# Ecker–Kröll lowering of the ionisation energy and its ratio to the ion-sphere limit

In a dense plasma, removing an electron from an ion costs less energy than in vacuum. The difference is the ionisation depression $\Delta I$, and it enters the Saha equation exponentially. The Ecker–Kröll model joins a Debye law at low density to a law in the inverse particle distance at high density. Continuity at the junction fixes the constant in the second law, and with it the ratio to the strong-coupling limit of the Stewart–Pyatt formula.

## 1. Premises and conventions

**Units.** With $q$ the elementary charge, $e^2$ abbreviates $q^2/(4\pi\varepsilon_0)$, an energy times a length. All formulas then hold in SI units, and $k$ is the Boltzmann constant.

**Reaction.** An ion of charge number $z-1$ loses one electron and becomes an ion of charge number $z$. Thus $z$ is the charge after ionisation, and a neutral atom that ionises has $z=1$.

**Composition.** The plasma contains electrons of density $n_e$ and one ion species of charge $z$ and density $n_i$. The parent ions of charge $z-1$ are so dilute that their share in the screening is dropped. Neutrality gives

$$
n_e=z n_i,\qquad n\equiv n_e+n_i=(1+z)n_i .
$$

**Statistics.** Electrons and ions share one temperature $T$, obey Boltzmann statistics and are point charges.

**The Ecker–Kröll model.** It rests on three premises.

1. Up to a critical total density $n_{cr}$, the depression is the one that linearised Debye screening gives.
2. Above $n_{cr}$, it has the form $\Delta I=C\,z e^2/r_{EK}$, where $r_{EK}$ is the radius of a sphere that holds one particle on average, electrons and ions counted alike:
$$
\frac{4\pi}{3}r_{EK}^3\,(n_e+n_i)=1 .
$$
3. The depression is continuous at
$$
n_{cr}=\frac{3}{4\pi}\left(\frac{kT}{Z^2e^2}\right)^3 ,
$$
where $Z$ is the nuclear charge number. The number $C$ does not depend on density, and $z$ is held fixed when the two laws are joined.

The symbols $z$ and $Z$ must be kept apart: $z$ is the net charge of the ion, $Z$ the charge of its nucleus.

## 2. How the depression enters the Saha equation

Write the chemical potential of species $s$ as

$$
\mu_s=\epsilon_s+kT\ln\frac{n_s\Lambda_s^3}{g_s}+\mu_s^{ex}.
$$

Here $\epsilon_s$ is the ground-state energy, $\Lambda_s$ the thermal wavelength, and $g_s$ the internal partition function counted from the ground state and taken as in vacuum. The excess part $\mu_s^{ex}$ comes from the Coulomb interaction with the plasma.

Equilibrium requires $\mu_{z-1}=\mu_z+\mu_e$. With the vacuum ionisation energy $I=\epsilon_z+\epsilon_e-\epsilon_{z-1}$, this condition becomes

$$
\frac{n_z n_e}{n_{z-1}}=\frac{g_z g_e}{g_{z-1}}\,\frac{\Lambda_{z-1}^3}{\Lambda_z^3\Lambda_e^3}\,
\exp\!\left(-\frac{I-\Delta I}{kT}\right),
$$

with

$$
\Delta I=\mu_{z-1}^{ex}-\mu_z^{ex}-\mu_e^{ex}.
$$

At fixed temperature and fixed partition functions, the depression therefore multiplies the right-hand side by $\exp(\Delta I/kT)$.

## 3. The Debye branch

### Step 1: the screened potential

Place a charge of number $\zeta$ at the origin. Let $U(r)$ be the potential energy of a unit positive charge at distance $r$. A species of charge number $\zeta_s$ and mean density $n_s$ has the local density

$$
n_s\exp(-\zeta_sU/kT)\simeq n_s(1-\zeta_sU/kT).
$$

The last form is the linearisation assumed in premise 1. When these densities are multiplied by $\zeta_s$ and summed, the constant terms cancel by neutrality. Poisson's equation away from the origin is then

$$
\nabla^2U=\frac{U}{\lambda_D^2},\qquad
\frac{1}{\lambda_D^2}=\frac{4\pi e^2}{kT}\sum_s\zeta_s^2n_s .
$$

For a spherical solution $\nabla^2U=(rU)''/r$, so $rU$ is a sum of $e^{-r/\lambda_D}$ and $e^{+r/\lambda_D}$. The growing term is excluded because $U$ must vanish at large $r$. Close to the origin the bare charge dominates, so $rU\to\zeta e^2$. Hence

$$
U(r)=\frac{\zeta e^2}{r}\,e^{-r/\lambda_D}.
$$

### Step 2: the potential made by the plasma

Subtracting the bare term $\zeta e^2/r$ leaves the part due to the screening cloud. Its value at the origin is

$$
\lim_{r\to0}\left(U-\frac{\zeta e^2}{r}\right)=-\frac{\zeta e^2}{\lambda_D}.
$$

### Step 3: the excess chemical potential

The excess chemical potential is the reversible work that the plasma contributes when one particle is inserted. An uncharged point particle has no interaction, so all of the work comes from charging it. When the fraction $s$ of the final charge is present, the cloud potential at the origin is $-s\zeta e^2/\lambda_D$. Adding the charge $\zeta\,ds$ costs $-s\zeta^2e^2\,ds/\lambda_D$, and therefore

$$
\mu_\zeta^{ex}=-\int_0^1\frac{s\,\zeta^2e^2}{\lambda_D}\,ds=-\frac{\zeta^2e^2}{2\lambda_D}.
$$

One added particle in a macroscopic plasma leaves $\lambda_D$ unchanged, which is why it stands outside the integral.

### Step 4: the balance of the reaction

Insert the charge numbers $z-1$, $z$ and $-1$:

$$
\Delta I=\frac{e^2}{2\lambda_D}\left[z^2+1-(z-1)^2\right]=\frac{z e^2}{\lambda_D}.
$$

The factor $\tfrac12$ of the charging work has cancelled because the bracket equals $2z$.

### Step 5: the Debye length in terms of the total density

For one ion species,

$$
\sum_s\zeta_s^2n_s=n_e+z^2n_i=z(1+z)n_i=z\,n .
$$

The screening sum is $z$ times the total particle density:

$$
\frac{1}{\lambda_D^2}=\frac{4\pi e^2 z\,n}{kT}.
$$

## 4. Continuity fixes the constant

Equating the two laws at $n=n_{cr}$ gives

$$
\frac{ze^2}{\lambda_D}=\frac{C\,ze^2}{r_{EK}}
\quad\Longrightarrow\quad
C=\left.\frac{r_{EK}}{\lambda_D}\right|_{n=n_{cr}} .
$$

To evaluate it, insert $n=3/(4\pi r_{EK}^3)$ in the Debye length:

$$
\frac{r_{EK}^2}{\lambda_D^2}=\frac{4\pi e^2z}{kT}\,\frac{3}{4\pi r_{EK}^3}\,r_{EK}^2=\frac{3ze^2}{kT\,r_{EK}} .
$$

This holds at any density. At the critical density, the definitions of $n_{cr}$ and $r_{EK}$ give the radius

$$
r_{cr}=\frac{Z^2e^2}{kT}.
$$

Substitution removes both $e^2$ and $kT$:

$$
C^2=\frac{3ze^2}{kT}\,\frac{kT}{Z^2e^2}=\frac{3z}{Z^2},
\qquad
\boxed{C=\frac{\sqrt{3z}}{Z}} .
$$

Thus $C$ depends on the two charge numbers and not on temperature. The complete depression is

$$
\Delta I_{EK}=
\begin{cases}
\dfrac{ze^2}{\lambda_D}, & n\le n_{cr},\\[2ex]
\dfrac{\sqrt{3z}}{Z}\,\dfrac{ze^2}{r_{EK}}, & n>n_{cr}.
\end{cases}
$$

At fixed $T$ and $z$, the first branch grows as $n^{1/2}$ and the second as $n^{1/3}$. The value is continuous at $n_{cr}$, while the slope drops there by the factor $\tfrac23$.

The same algebra shows what happens if the Debye law is continued past the junction. The ratio of that continuation to the second branch is

$$
\frac{r_{EK}/\lambda_D}{C}=\sqrt{\frac{r_{cr}}{r_{EK}}}=\left(\frac{n}{n_{cr}}\right)^{1/6}.
$$

Above $n_{cr}$ this exceeds 1, so the second branch lies below the continued Debye law.

## 5. The strong-coupling Stewart–Pyatt value

For one ion species, the Stewart–Pyatt formula, taken here as a premise, reads

$$
\frac{\Delta I_{SP}}{kT}=\frac{\left[3(1+z)K+1\right]^{2/3}-1}{2(1+z)},
\qquad K=\frac{ze^2}{\lambda_DkT}.
$$

For $K\to0$ the right-hand side tends to $K$, which is the Debye depression divided by $kT$. For $K\to\infty$ the two ones drop out:

$$
\frac{\Delta I_{SP}}{kT}\to\frac{[3(1+z)]^{2/3}}{2(1+z)}\,K^{2/3}.
$$

This limit becomes simple in terms of the ion-sphere radius $r_i$. The ion sphere contains one ion and its $z$ neutralising electrons:

$$
\frac{4\pi}{3}r_i^3n_e=z,\qquad\text{or equivalently}\qquad \frac{4\pi}{3}r_i^3n_i=1 .
$$

With $n=(1+z)n_i=3(1+z)/(4\pi r_i^3)$, the Debye length obeys

$$
\frac{1}{\lambda_D^2}=\frac{3z(1+z)e^2}{kT\,r_i^3}.
$$

Therefore

$$
K^2=3(1+z)\left(\frac{ze^2}{kT\,r_i}\right)^3,
\qquad
K^{2/3}=[3(1+z)]^{1/3}\,\frac{ze^2}{kT\,r_i}.
$$

The powers of $3(1+z)$ now add to one, and the temperature cancels:

$$
\Delta I_{IS}=\frac{3}{2}\,\frac{ze^2}{r_i}.
$$

An electrostatic calculation gives the same value. Let the $z$ electrons fill the ion sphere uniformly. Their repulsion raises the energy of an electron at the centre by

$$
\int_0^{r_i}\frac{e^2}{r}\,n_e\,4\pi r^2\,dr=2\pi e^2n_er_i^2=\frac32\,\frac{ze^2}{r_i}.
$$

The sphere is neutral, so the potential outside it is zero. An electron bound close to the centre therefore needs this much less energy to leave the sphere than it would need to leave the isolated ion.

## 6. The ratio

The two models use different spheres. The Ecker–Kröll sphere contains one particle of either kind; the ion sphere is the volume per ion. Their radii are related by

$$
\left(\frac{r_i}{r_{EK}}\right)^3=\frac{n_e+n_i}{n_i}=1+z .
$$

For $n>n_{cr}$ the ratio of the depressions is

$$
\frac{\Delta I_{EK}}{\Delta I_{IS}}
=\frac{C\,ze^2/r_{EK}}{\tfrac32\,ze^2/r_i}
=\frac{2C}{3}(1+z)^{1/3}.
$$

Inserting the constant from continuity gives

$$
\boxed{\frac{\Delta I_{EK}}{\Delta I_{IS}}=\frac{2}{\sqrt3}\,\frac{\sqrt z\,(1+z)^{1/3}}{Z}} .
$$

Three consequences follow.

- **Density and temperature drop out.** Both depressions grow as $n^{1/3}$ at fixed $z$, so moving along the second branch leaves the ratio unchanged.
- **The ratio rises with ion charge.** For one element $Z$ is fixed, and both $\sqrt z$ and $(1+z)^{1/3}$ increase with $z$.
- **The order of the two values depends on the charges.** The Ecker–Kröll value is the smaller one if $Z>(2/\sqrt3)\sqrt z\,(1+z)^{1/3}$, and the larger one if the inequality is reversed.

The meaning of $Z$ in the critical density also matters. If the ion charge $z$ replaced the nuclear charge there, the constant would be $C=\sqrt{3/z}$. At a density above both thresholds, the depression would then be larger by the factor $Z/z$. 

## 7. Numerical illustration: a dense tin plasma

Consider a model of a laser-heated tin plasma with electron density 10²⁰ cm$^{-3}$ and nuclear charge number $Z=$ 50. The thermal energy $kT=$ 30 eV and the ion charge number $z=$ 10 are assumed. The depressions below are results of this model.

**Check the statistics.** The electron density times the cube of the electron thermal wavelength is 2.02 × 10⁻⁴. This is below 1, in line with the use of Boltzmann statistics.

**Choose the branch.** The ion density is $n_i=n_e/z=$ 1.00 × 10¹⁹ cm$^{-3}$, and the total density is $n=$ 1.10 × 10²⁰ cm$^{-3}$. The critical radius is $r_{cr}=$ 120 nm, which gives $n_{cr}=$ 1.38 × 10¹⁴ cm$^{-3}$. The total density is above this threshold, so the second branch applies.

**Evaluate the Ecker–Kröll depression.** The constant is $C=\sqrt{3z}/Z=$ 0.110, and the radius is $r_{EK}=$ 1.29 nm. Hence

$\Delta I_{EK}=C\,ze^2/r_{EK}=$ 1.22 eV.

**Evaluate the ion-sphere limit.** The ion-sphere radius is $r_i=$ 2.88 nm. Hence

$\Delta I_{IS}=\tfrac32\,ze^2/r_i=$ 7.50 eV.

**Form the ratio.** Dividing the two energies gives 0.162. The closed formula, which needs $z$ and $Z$ alone, gives 0.162.

The results can be set beside the other expressions given above, at the same density and temperature:

| Expression | Depression (eV) | Divided by ion-sphere limit |
|---|---:|---:|
| Ecker–Kröll, nuclear charge in $n_{cr}$ | 1.22 | 0.162 |
| Ecker–Kröll, ion charge in $n_{cr}$ | 6.09 | 0.812 |
| Stewart–Pyatt, full formula | 6.52 | 0.869 |
| Ion-sphere limit | 7.50 | 1 |
| Debye law continued past $n_{cr}$ | 11.7 | 1.56 |

The coupling parameter is $K=$ 0.391, so the full Stewart–Pyatt value has not reached its strong-coupling limit. It lies below that limit because $(a+1)^{2/3}<a^{2/3}+1$ for every $a>0$.

The ionisation depression $\Delta I$ is plotted against the electron density, with $kT=$ 30 eV, $z=$ 10 and $Z=$ 50 held fixed. The Ecker–Kröll curve leaves the Debye law at $n_{cr}$ and from there runs parallel to the ion-sphere limit, below it. The Stewart–Pyatt curve follows the Debye law to much higher densities and then bends towards the ion-sphere limit.

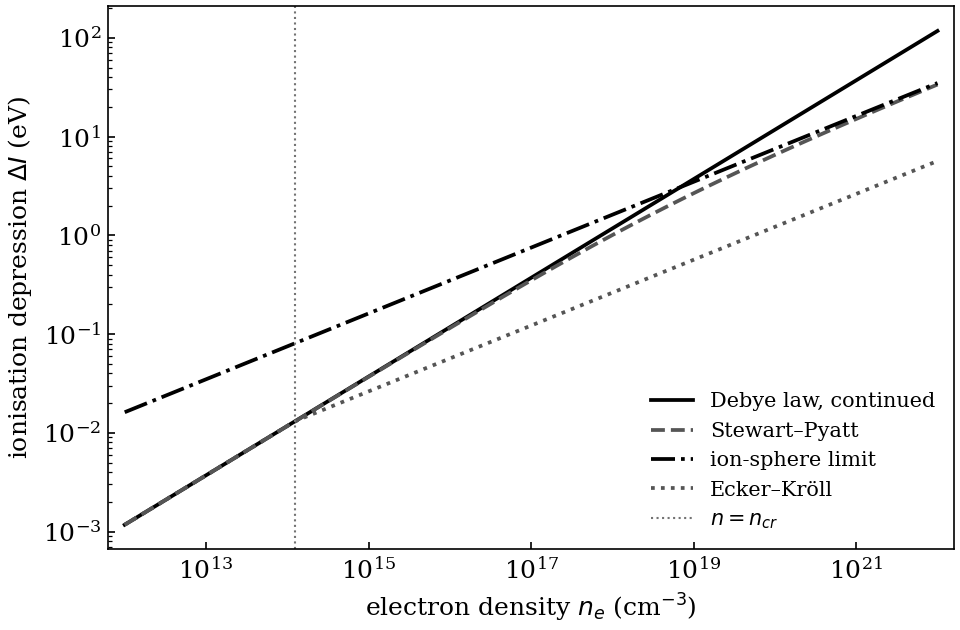

For the Saha equation, the Ecker–Kröll depression multiplies the right-hand side by $\exp(\Delta I_{EK}/kT)=$ 1.04. The ion-sphere limit multiplies it by 1.28. In this model plasma, the ratio of the two depressions is 0.162.